Dear colleague,

In the seven problems below I derive the Green function and self-energy of one Hubbard site and apply them to a model of the D⁰ and D⁻ levels of a phosphorus donor in silicon.

With hopping t = 0, the Hubbard Hamiltonian is a sum of commuting site terms, each of which conserves its own electron number. The Green function is then diagonal in the sites, and it suffices to treat one of them. The site has one orbital of energy ε, and two electrons in it repel with an energy U > 0. There is no magnetic field. The site is in equilibrium with a reservoir of Fermi energy E_F and temperature T > 0. I take the limit of vanishing coupling, in which the reservoir fixes the probabilities of the states without shifting or broadening them.

I measure the chemical potential from the orbital, μ = E_F − ε, and write β = 1/(kT), with k Boltzmann's constant. The operators c↑ and c↓ remove an electron, n↑ = c↑†c↑ and n↓ = c↓†c↓ count electrons, and N = n↑ + n↓ has the mean value n. Thermal averages and time evolution are both governed by

K = U n↑n↓ − μN.   (1)

The frequency ω is an energy measured from E_F, and ħ = 1.

Problem 1. Find the partition function and the filling n(μ,T). Where is the site half filled?

Solution. The empty state has K = 0, the two singly occupied states have K = −μ, and the doubly occupied state has K = U − 2μ. With the abbreviations a = exp(βμ) and b = exp[β(2μ − U)],

Z = 1 + 2 exp(βμ) + exp[β(2μ − U)] = 1 + 2a + b.   (2)

The probabilities of finding zero, one and two electrons are P₀ = 1/Z, P₁ = 2a/Z and P₂ = b/Z. Hence

n = P₁ + 2P₂ = 2(a + b)/Z.   (3)

The two spins are equally likely, so each has the occupation

p = ⟨n↑⟩ = ⟨n↓⟩ = n/2 = (a + b)/Z,   1 − p = (1 + a)/Z.

Since a and b are positive, 0 < p < 1. Subtracting 1 from (3) gives

n − 1 = P₂ − P₀ = (b − 1)/Z.

Half filling, n = 1, is therefore equivalent to b = 1, that is to μ = U/2, at every temperature.

Replacing μ by U − μ turns a into a/b, b into 1/b and Z into Z/b. This exchanges P₀ and P₂, which gives the particle-hole relation n(U − μ) = 2 − n(μ).

Problem 2. With s the time and [A, B]₊ = AB + BA, the retarded Green function is defined for Im ω > 0 by

G(ω) = −i ∫₀^∞ ds exp(iωs) ⟨[c↑(s), c↑†]₊⟩,

where c↑(s) = exp(iKs) c↑ exp(−iKs). Calculate it.

Solution. The anticommutation rules give [c↑, n↑] = c↑ and [c↑, n↓] = 0, so that

[c↑, K] = (U n↓ − μ) c↑.

The operator n↓ commutes with K and is constant in time. The equation of motion i dc↑/ds = [c↑, K] is thus solved by

c↑(s) = exp[−i(U n↓ − μ)s] c↑.

Because n↓ commutes with both c↑ and c↑†, the exponential comes out of the anticommutator and leaves [c↑, c↑†]₊ = 1. Because n↓ has the eigenvalues 0 and 1, the exponential splits into two terms:

[c↑(s), c↑†]₊ = (1 − n↓) exp(iμs) + n↓ exp[i(μ − U)s].

The thermal average replaces n↓ by n/2. For Im x > 0 we have −i ∫₀^∞ exp(ixs) ds = 1/x, and so

G(ω) = (1 − n/2)/(ω + μ) + (n/2)/(ω + μ − U).   (4)

Spin down has the same Green function. As a rational function, (4) continues to the whole complex plane apart from its two poles. Temperature enters through the weights, by way of (3), while the poles stay a distance U apart.

Problem 3. Identify the transitions behind the two poles, and show that filling them according to the Fermi function returns the occupation of Problem 1.

Solution. The spectral function per spin is A(ω) = −(1/π) Im G(ω + i0) for real ω. From (4),

A(ω) = (1 − p) δ(ω + μ) + p δ(ω + μ − U).   (5)

The weights add up to 1. The lower pole, ω = −μ, is the difference in K between one electron and none. Its weight 1 − p = P₀ + P₁/2 is the probability that the spin-down state is empty. The upper pole, ω = U − μ, is the difference in K between two electrons and one. Its weight p = P₁/2 + P₂ is the probability that the spin-down state is occupied.

The Fermi function f(ω) = 1/[exp(βω) + 1] takes the values f(−μ) = a/(1 + a) and f(U − μ) = b/(a + b) at the poles. Therefore

∫ A(ω) f(ω) dω = [(1 + a)/Z] a/(1 + a) + [(a + b)/Z] b/(a + b) = (a + b)/Z = p,

as required. The two terms, a/Z = P₁/2 and b/Z = P₂, are the weights for removing a spin-up electron from the singly and from the doubly occupied site. What remains of each pole, P₀ in the lower and P₁/2 in the upper, is the weight for adding one.

Problem 4. Define the self-energy by Dyson's equation,

1/G(ω) = ω + μ − Σ(ω),

so that the reference is the site with U = 0 at the same μ and Σ includes the Hartree term. Find Σ and interpret its parts.

Solution. Put x = ω + μ and bring (4) over a common denominator:

G = [(1 − p)(x − U) + px]/[x(x − U)] = [x − U(1 − p)]/[x(x − U)].

Then

Σ = x − 1/G = x − x(x − U)/[x − U(1 − p)] = Upx/[x − U(1 − p)].

In the last numerator write x = [x − U(1 − p)] + U(1 − p) and divide. With p = n/2 the result is

Σ(ω) = Un/2 + U² (n/2)(1 − n/2)/[ω + μ − U(1 − n/2)].   (6)

The constant Un/2 = U⟨n↓⟩ is the Hartree term, the mean repulsion from the opposite spin. The second term has a pole at ω = U(1 − p) − μ, where the numerator of G vanishes. Since 0 < p < 1, this zero of G lies between the two poles of G.

The residue of the pole of Σ is

R = U² p(1 − p) = U² (⟨n↓²⟩ − ⟨n↓⟩²),

where I used n↓² = n↓. It is the variance of the repulsion U n↓ felt by a spin-up electron. It is also the variance of the spectrum (5): the mean frequency is Up − μ, the poles lie at distances Up and U(1 − p) from it, and

(1 − p)(Up)² + p U²(1 − p)² = U² p(1 − p).

A real, frequency-independent self-energy gives a single pole and hence zero variance. As R > 0, no such self-energy reproduces (4).

Problem 5. Specialise to half filling. Then find Σ as T → 0 for any μ between 0 and U.

Solution. Setting n = 1 and μ = U/2 in (4) and (6) gives

G(ω) = (1/2)/(ω + U/2) + (1/2)/(ω − U/2) = ω/(ω² − U²/4),

Σ(ω) = U/2 + U²/(4ω).   (7)

Neither function depends on temperature. The Hartree term cancels μ in Dyson's equation, which becomes 1/G = ω − U²/(4ω). Its roots are ω = ±U/2, and the weight of each is

1/(1 − dΣ/dω) = 1/[1 + U²/(4ω²)] = 1/2,

in agreement with (4). The Hartree term alone would leave 1/G = ω, a level of full weight at the Fermi energy. The pole of Σ replaces that level by a zero of G in the middle of a gap of width U, the Mott gap of the atomic limit. Since Σ diverges at ω = 0, it has no Taylor expansion there from which a quasiparticle weight could be defined.

For 0 < μ < U, the inequality Z > 2a gives P₀ < (1/2) exp(−βμ) and P₂ < (1/2) exp[−β(U − μ)]. With n − 1 = P₂ − P₀ it follows that

|n − 1| < (1/2) exp[−β min(μ, U − μ)].   (8)

As T → 0 the filling thus tends to 1 over the whole interval, and

Σ(ω) → U/2 + U²/[4(ω + μ − U/2)].

On this plateau the pole of Σ stays midway between the poles of G. It coincides with the Fermi energy at μ = U/2, where we recover (7).

Problem 6. Suppose you sweep μ and record the charge of the site. At which μ are neighbouring charge states equally probable, and what is the slope of n at the centre of the plateau?

Solution. The condition P₀ = P₁ means 2a = 1, and P₁ = P₂ means b/a = exp[β(μ − U)] = 2. The two crossings and their separation are

μ₁ = −kT ln 2,   μ₂ = U + kT ln 2,   μ₂ − μ₁ = U + 2kT ln 2.   (9)

The twofold spin degeneracy of the singly occupied site widens its range by kT ln 2 on each side. To obtain the pole spacing U from your two crossings, you must subtract 2kT ln 2.

For the slope, (2) gives n = kT ∂(ln Z)/∂μ, and a second derivative gives ∂n/∂μ = β(⟨N²⟩ − n²). At n = 1 the variance of N is P₀ + P₂, and with b = 1 this sum is 2/(2 + 2a). Hence, at μ = U/2,

P₀ + P₂ = 1/[1 + exp(βU/2)],   ∂n/∂μ = β/[1 + exp(βU/2)].   (10)

For βU ≫ 1 the charge response is activated, with half the gap as its activation energy.

Problem 7. Model the phosphorus donor as one such site, with the ionised donor D⁺, the neutral donor D⁰ and the negative donor D⁻ as its states of zero, one and two electrons. The model has a single orbital, the same for both electrons, and no hopping to other donors. Assume binding energies of E₁ = 45 meV for the first electron and E₂ = 2 meV for the second, both counted from the conduction band edge. Assume also a gate whose voltage V leaves E₁ and E₂ unchanged and shifts μ by eλV, with e the elementary charge and a lever arm λ = 0.1. At T = 10 K, find U, the charge crossings, G and Σ.

Solution. All the numbers that follow belong to this model, since they rest on the assumed parameters. Put the zero of energy at the conduction band edge. The energy of D⁰ is ε = −E₁ and that of D⁻ is 2ε + U = −E₁ − E₂, so

U = E₁ − E₂ = 43 meV.

The thermal energy is kT = 0.862 meV, which makes βU = 49.9.

By (9), D⁺ and D⁰ are equally probable at E_F = −E₁ − kT ln 2 = -45.60 meV, and D⁰ and D⁻ at E_F = −E₂ + kT ln 2 = -1.40 meV. The second crossing lies below the band edge for T < E₂/(k ln 2) = 33.5 K, which our temperature satisfies. On the gate axis the crossings are separated by

ΔV = (U + 2kT ln 2)/(eλ) = 442 mV.

Reading eλΔV as U would overestimate it by 2.8 percent.

For the spectrum, use the energy E = E_F + ω on the same scale, so that ω + μ = E + E₁. Equations (4) and (6) become

G = (1 − n/2)/(E + E₁) + (n/2)/(E + E₂),

Σ = Un/2 + R/(E − E*),   E* = −E₂ − Un/2,

with R = U²(n/2)(1 − n/2). The pole of G at −E₁ is the D⁰ level, the transition between D⁺ and D⁰. The pole at −E₂ is the D⁻ level, the transition between D⁰ and D⁻. Taking n from (3) at μ = E_F + E₁ gives the following values, with the weights counted per spin.

E_F (meV) | n | D⁰ weight | D⁻ weight | Un/2 (meV) | R (meV²) | E* (meV)
-47.0 | 0.164 | 0.918 | 0.082 | 3.5 | 139 | -5.5
-44.0 | 0.865 | 0.568 | 0.432 | 18.6 | 454 | -20.6
-30.0 | 1.000 | 0.500 | 0.500 | 21.5 | 462 | -23.5
-23.5 | 1.000 | 0.500 | 0.500 | 21.5 | 462 | -23.5
-3.0 | 1.135 | 0.432 | 0.568 | 24.4 | 454 | -26.4

As you raise E_F, the two levels keep their energies while weight passes from the D⁰ level to the D⁻ level, and the pole of Σ moves the opposite way, towards the D⁰ level. The second and fifth rows are particle-hole partners, whose fillings add up to 2 and whose residues are equal. The third row lies on the plateau, where (8) bounds |n − 1| by 1.4 × 10⁻⁸.

The plot below shows the filling n and the weights of the two poles of G as E_F rises to the band edge, for E₁ = 45 meV, E₂ = 2 meV and T = 10 K. Weight passes from the D⁰ level to the D⁻ level in two steps, each a few kT wide, at the charge crossings E_F = -45.60 meV and -1.40 meV. On the plateau between them the donor is neutral, and each level carries the weight 1/2 per spin.

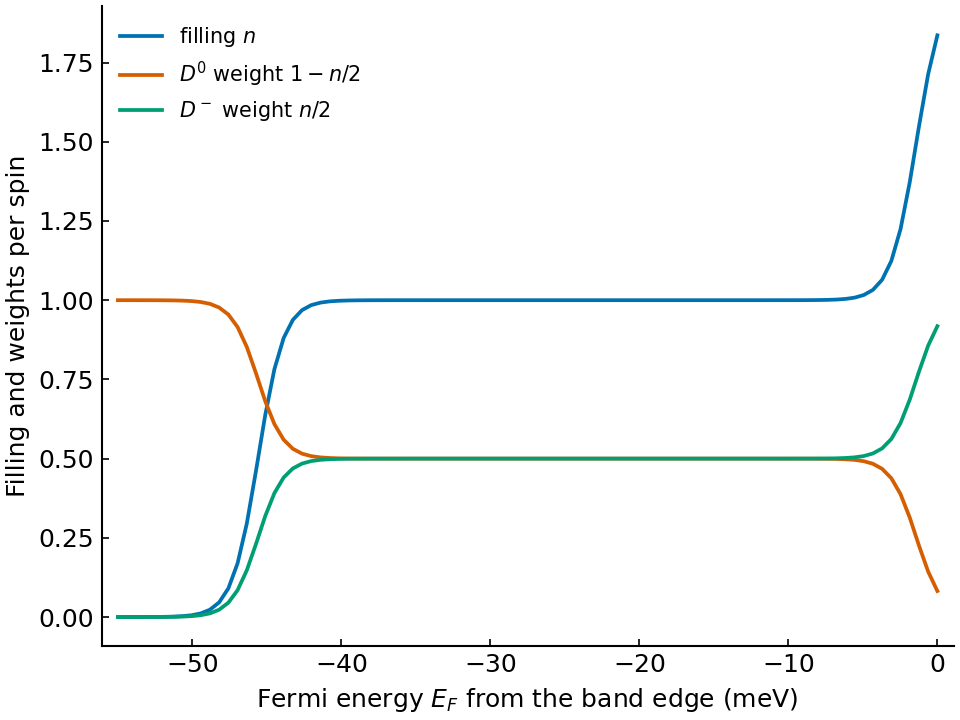

The fourth row is half filling, E_F = −(E₁ + E₂)/2. By (10), the model donor is charged there with probability 1.5 × 10⁻¹¹. Its D⁰ level lies 21.5 meV below the Fermi energy and its D⁻ level the same distance above, each with weight 1/2 per spin, and the self-energy that separates them is

Σ(ω) = 21.5 meV + (462 meV²)/ω.

With best regards,
your colleague in theory